# Effective sticking probability of a re-emitting cavity

**Student:** The claim is that the mouth of a spherical cavity acts as a flat surface with sticking probability

$$s_{\mathrm{eff}}=\frac{sA}{1+s(A-1)},$$

where $s$ is the sticking probability of the wall and $A$ is the wall area divided by the mouth area. If the cavity offers $A$ times the area, why isn't the answer $sA$?

**Lecturer:** Because $sA$ exceeds 1 when $s>1/A$, and a cavity cannot capture more radicals than enter it. The product $sA$ supposes that the wall receives the same flux density as the mouth. We have to calculate what it receives, and we do so from five premises.

1. **Shape.** The cavity is the part of a ball of radius $R$ that lies below the plane surface of a substrate. Its depth is $h$, with $0<h<2R$. The wall is a spherical cap of area $S_w$, the mouth is the flat disc of radius $a$ and area $S_m$ in the surface plane, and $A=S_w/S_m$.
2. **Free flight.** Inside the cavity the radicals move in straight lines, with no collisions or reactions in the gas.
3. **Wall law.** Each hit removes the radical from the gas with probability $s$, where $0<s\le 1$. This probability is independent of position, angle, flux and earlier hits. A radical that is not removed leaves from the point of impact by the cosine law: it enters the solid angle $d\Omega$ at angle $\theta$ to the normal with probability $\cos\theta\,d\Omega/\pi$.
4. **Diffuse incidence.** Radicals cross the mouth inward with a uniform flux density $\Gamma_0$, a number per unit area and time, and their directions follow the cosine law about the normal of the mouth.
5. **Steady state.** The fluxes are constant in time and the shape is held fixed.

We define $s_{\mathrm{eff}}$ as the number of radicals removed in the cavity per unit time, divided by the number $\Gamma_0S_m$ that enter per unit time.

**Student:** Why divide by $\pi$ in the cosine law? A hemisphere has solid angle $2\pi$.

**Lecturer:** The probabilities must add to 1, and the cosine weights the hemisphere:

$$\int\cos\theta\,d\Omega=2\pi\int_0^{\pi/2}\cos\theta\,\sin\theta\,d\theta=\pi .$$

## The geometry

**Student:** The cavity has two lengths, $R$ and $h$. How can one number $A$ describe it?

**Lecturer:** Let $\psi$ be the polar angle at the centre of the sphere, measured from the bottom of the cavity. The rim lies at $\cos\psi_r=1-h/R$, so

$$S_w=2\pi R^2\int_0^{\psi_r}\sin\psi\,d\psi=2\pi Rh .$$

The surface plane is at distance $|R-h|$ from the centre. Pythagoras' theorem gives $a^2=R^2-(R-h)^2=h(2R-h)$, and therefore

$$A=\frac{2\pi Rh}{\pi h(2R-h)}=\frac{2R}{2R-h}. \tag{1}$$

So $A$ fixes the ratio $h/R$. A shallow dish has $A$ near 1, a hemisphere has $A=2$, and a cavity with $A>2$ has an overhanging rim. We shall also need the fraction $f$ of the complete sphere that is wall:

$$f=\frac{S_w}{4\pi R^2}=\frac{h}{2R}=1-\frac1A. \tag{2}$$

## Where a re-emitted radical goes

**Student:** I still expect position to matter. A radical leaving the bottom faces the opening, while one leaving the overhang faces down into the cavity. They should have different chances of escaping.

**Lecturer:** Let us calculate them. Take a point $P$ on the wall and an element $dS$ at another point $Q$ of the sphere, a distance $\ell$ away. Let $\theta_P$ and $\theta_Q$ be the angles between the chord $PQ$ and the inward normals at its ends. The ball is convex, so nothing blocks the chord. Seen from $P$, the element subtends the solid angle $dS\cos\theta_Q/\ell^2$. By the cosine law, a radical leaving $P$ heads for it with probability

$$dp=\frac{\cos\theta_P\cos\theta_Q}{\pi\ell^2}\,dS. \tag{3}$$

Both normals point to the centre $O$. The triangle $OPQ$ is isosceles, with two sides of length $R$, so $\theta_P=\theta_Q=\theta$ and $\ell=2R\cos\theta$. Then

$$dp=\frac{\cos^2\theta}{4\pi R^2\cos^2\theta}\,dS=\frac{dS}{4\pi R^2}. \tag{4}$$

Neither the position of $P$ nor that of $Q$ remains. A nearby element gains from its short distance and loses the same factor through the two grazing angles.

**Student:** But equation (4) is for elements on the sphere. The mouth is a flat disc that cuts through the ball.

**Lecturer:** Complete the sphere with an imaginary cap above the surface plane, and follow a ray from $P$ to its second intersection with the sphere. If that point is below the plane, the whole chord is below the plane and the radical hits the wall. If it is above, the chord crosses the plane inside the ball, which means through the mouth. The rays that escape are thus the rays that end on the imaginary cap.

Integrating (4) over the wall gives the probability $f$ of another hit. Integrating it over the imaginary cap gives the escape probability

$$p_{\mathrm{esc}}=\frac{4\pi R^2-S_w}{4\pi R^2}=1-f=\frac1A \tag{5}$$

from every point of the wall, the overhang included.

**Student:** Let me check that without the imaginary cap. From the bottom, the mouth fills a cone of half-angle $\theta_c$ with $\tan\theta_c=a/h$. The cosine law gives

$$2\int_0^{\theta_c}\cos\theta\,\sin\theta\,d\theta=\sin^2\theta_c=\frac{a^2}{a^2+h^2}=\frac{2R-h}{2R}.$$

By (1) that is $1/A$, in agreement with (5).

## The flux on the wall

**Student:** That settles the radicals going out. The ones coming in start on the disc, so I don't see why they should cover the wall evenly.

**Lecturer:** Use the symmetry of (3), which holds for any two elements that see each other. Let $dS'$ be an element of the mouth and $dS$ an element of the wall, with angles $\theta'$ and $\theta$ between their normals and the line joining them. By premise 4, the number passing from $dS'$ to $dS$ per unit time is

$$\Gamma_0\,dS'\,\frac{\cos\theta'\cos\theta}{\pi\ell^2}\,dS=\Gamma_0\,dS\,\frac{\cos\theta\,d\Omega}{\pi}.$$

Here $d\Omega=dS'\cos\theta'/\ell^2$ is the solid angle of the mouth element seen from the wall. The integral of $\cos\theta\,d\Omega/\pi$ over the mouth is the escape probability from that wall point. The flux density arriving directly from the mouth is therefore

$$\Gamma_{\mathrm{dir}}=\Gamma_0\,p_{\mathrm{esc}}=\frac{\Gamma_0}{A} \tag{6}$$

everywhere on the wall. Multiplying by $S_w$ returns $\Gamma_0S_m$, so each entering radical makes one first hit.

**Student:** And now you assume that the total flux is uniform too?

**Lecturer:** No, we let it be an unknown function $\Gamma(Q)$. An element $dS_P$ at $P$ re-emits $(1-s)\Gamma(P)\,dS_P$ radicals per unit time, and by (4) a fraction $1/(4\pi R^2)$ of them lands on each unit of wall area. Adding the direct flux gives the steady balance

$$\Gamma(Q)=\frac{\Gamma_0}{A}+\frac{1-s}{4\pi R^2}\int_{\mathrm{wall}}\Gamma(P)\,dS_P. \tag{7}$$

The right-hand side does not depend on $Q$, so any solution is a constant, which we call $\Gamma_w$. The integral is then $\Gamma_wS_w$, and with (2),

$$\Gamma_w=\frac{\Gamma_0}{A}+(1-s)\left(1-\frac1A\right)\Gamma_w .$$

Multiply by $A$ and collect the terms in $\Gamma_w$. Their coefficient is $A-(1-s)(A-1)=1+s(A-1)$, which is positive, so the solution is unique:

$$\Gamma_w=\frac{\Gamma_0}{1+s(A-1)}. \tag{8}$$

The wall removes $s\Gamma_wS_w$ radicals per unit time. Dividing by the number that enter gives

$$\boxed{s_{\mathrm{eff}}=\frac{s\Gamma_wS_w}{\Gamma_0S_m}=\frac{sA}{1+s(A-1)}.} \tag{9}$$

This is your $sA$ multiplied by the depletion factor $\Gamma_w/\Gamma_0$.

## Why the mouth acts as a flat surface

**Student:** You have matched one number. A flat surface obeying premise 3 would also send the survivors back uniformly and by the cosine law. Couldn't the cavity send them out in a narrow jet?

**Lecturer:** Apply the same symmetry in the opposite direction. Each wall element emits the flux density $J=(1-s)\Gamma_w$ by the cosine law. The number passing from $dS$ to a mouth element $dS'$ per unit time is

$$J\,dS\,\frac{\cos\theta\cos\theta'}{\pi\ell^2}\,dS'=J\,dS'\,\frac{\cos\theta'\,d\Omega'}{\pi},$$

where $d\Omega'=dS\cos\theta/\ell^2$ is the solid angle of the wall element seen from the mouth. Every direction into the cavity from a point of the mouth ends on the wall. So this expression holds over the full hemisphere, and each point of the mouth emits the flux density $J$ by the cosine law. From (8) and (9),

$$J=\frac{1-s}{1+s(A-1)}\,\Gamma_0=(1-s_{\mathrm{eff}})\,\Gamma_0. \tag{10}$$

In amount, position and direction, this is the flux that a flat disc of sticking probability $s_{\mathrm{eff}}$ would return under the same incidence. Equation (10) also shows that the radicals removed and the radicals returned add up to those that entered.

## Counting the hits

**Student:** I would trust the balance more if following a single radical gave the same answer.

**Lecturer:** An entering radical makes its first hit with certainty. After any hit it makes another if it survives and then fails to escape. By (5) this has the same probability wherever the hit took place:

$$q=(1-s)\left(1-\frac1A\right).$$

The probability of making at least $k$ hits is $q^{k-1}$. Since $q<1$, the mean number of hits is the convergent geometric series

$$\bar N=\sum_{k=1}^{\infty}q^{k-1}=\frac{1}{1-q}=\frac{A}{1+s(A-1)}. \tag{11}$$

The probability of removal at hit $k$ is $sq^{k-1}$. These events exclude one another, so their sum is $s_{\mathrm{eff}}=s\bar N$, which is (9) again.

**Student:** That argument never used diffuse incidence. Is premise 4 superfluous?

**Lecturer:** For the captured fraction it is: (9) holds for any distribution of entering radicals. We needed premise 4 for the uniform wall flux (8) and for the cosine law of the returned flux. Send a beam along the axis into a cavity with $A>2$, and the bottom receives direct flux while the overhang receives none. The first term of (7) then depends on position while the second does not, so the wall flux is not uniform.

## Consequences

**Student:** Equation (9) says the cavity captures more, and equation (8) says its wall receives less. Can both be true?

**Lecturer:** Yes. Subtracting $s$ from (9) gives

$$s_{\mathrm{eff}}-s=\frac{s(1-s)(A-1)}{1+s(A-1)},$$

which is positive for $s<1$ and $A>1$. The cavity thus captures more than a flat patch the size of its mouth. But the capture is spread over $A$ times the area. If the surrounding plane has the same $s$ and receives the same $\Gamma_0$, the ratio of the removal rates per unit area is

$$\frac{s\Gamma_w}{s\Gamma_0}=\frac{s_{\mathrm{eff}}}{sA}=\frac{1}{1+s(A-1)}<1. \tag{12}$$

When each removal deposits the same amount of film, this ratio is the step coverage at the given shape, defined as the deposition rate on the wall divided by that on the plane.

The limits follow from (9). For $A\to1$ the cavity flattens and $s_{\mathrm{eff}}\to s$. For $s=1$ the first hit captures everything and $s_{\mathrm{eff}}=1$. For $A\to\infty$ at fixed $s$, $s_{\mathrm{eff}}\to1$. For $s(A-1)\ll1$ the denominator approaches 1, so that $s_{\mathrm{eff}}\approx sA$ and the step coverage approaches 1. That is the range in which your first guess holds.

The effective sticking probability $s_{\mathrm{eff}}$ from (9) is plotted against $A$ for $s$ = 0.01, 0.1 and 0.5, with your guess $sA$, cut off at 1, for the two smaller values. Each curve starts at the flat-surface value $s$ and rises toward 1. The guess follows it at first, but at $A=1/s$, where the guess has every radical captured, the cavity captures only a little more than half.

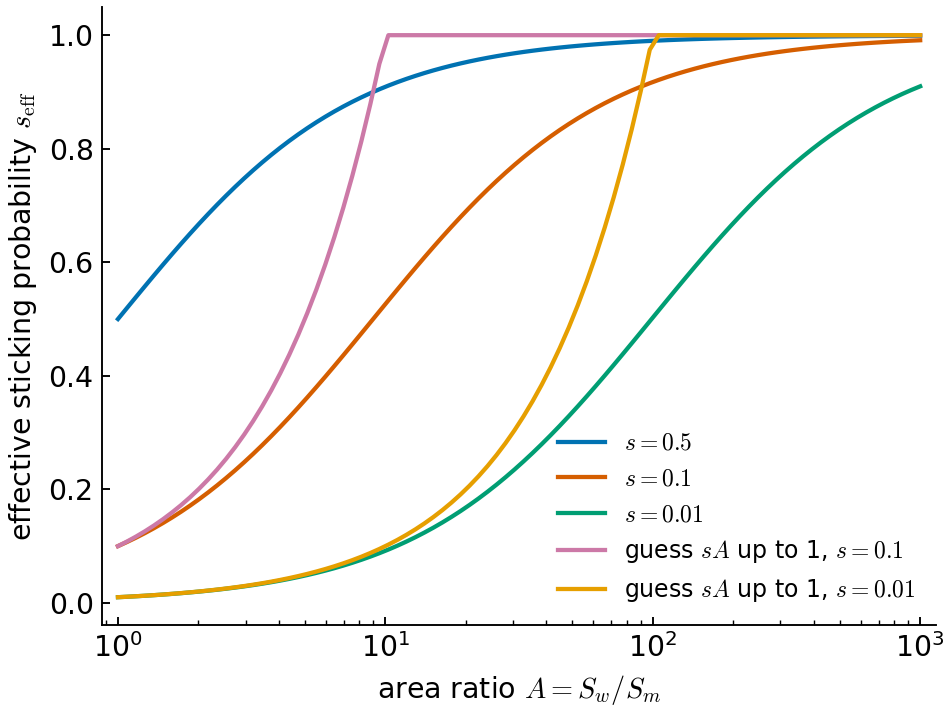

## SiH₃ in a rounded void

**Student:** Then how far off is my guess for SiH₃ radicals in a rounded void in amorphous silicon, with $A$ = 4?

**Lecturer:** Take a model void that obeys the five premises. Assume a radius $R$ = 50 nm and a sticking probability $s$ = 0.1, and assume that each radical removed leaves its silicon atom in the film. Let the incoming radicals, of mass $m$ = 31.1 amu, have a Maxwell distribution at an assumed temperature $T$ = 500 K and an assumed number density $n$ = 10¹² cm⁻³. The results belong to this model.

By (1), the void is 75 nm deep and its mouth has a radius of 43.3 nm. An isotropic gas crosses a plane by the cosine law, as premise 4 requires, and kinetic theory gives the flux density $\Gamma_0=n\sqrt{k_BT/(2\pi m)}$, with $k_B$ the Boltzmann constant.

| Quantity | Expression | Value |
|---|---|---|
| Escape probability per re-emission | $1/A$ | 0.25 |
| Probability of a further hit | $q$ | 0.675 |
| Mean number of hits | $\bar N$ | 3.08 |
| Effective sticking probability | $s_{\mathrm{eff}}$ | 0.308 |
| Step coverage | $\Gamma_w/\Gamma_0$ | 0.769 |
| Flux density into the mouth | $\Gamma_0$ | 1.46 × 10¹⁶ cm⁻² s⁻¹ |
| Flux density on the wall | $\Gamma_w$ | 1.12 × 10¹⁶ cm⁻² s⁻¹ |
| Radicals entering | $\Gamma_0S_m$ | 8.59 × 10⁵ s⁻¹ |
| Radicals captured | $s\Gamma_wS_w$ | 2.64 × 10⁵ s⁻¹ |

Your guess $sA$ = 0.40 is too high by 30 percent. The mouth acts as a flat surface with $s_{\mathrm{eff}}$ = 0.308 and captures 3.08 times as many radicals as a flat patch of the same area, while each unit of wall area gains silicon at 76.9 percent of the rate on the surrounding plane.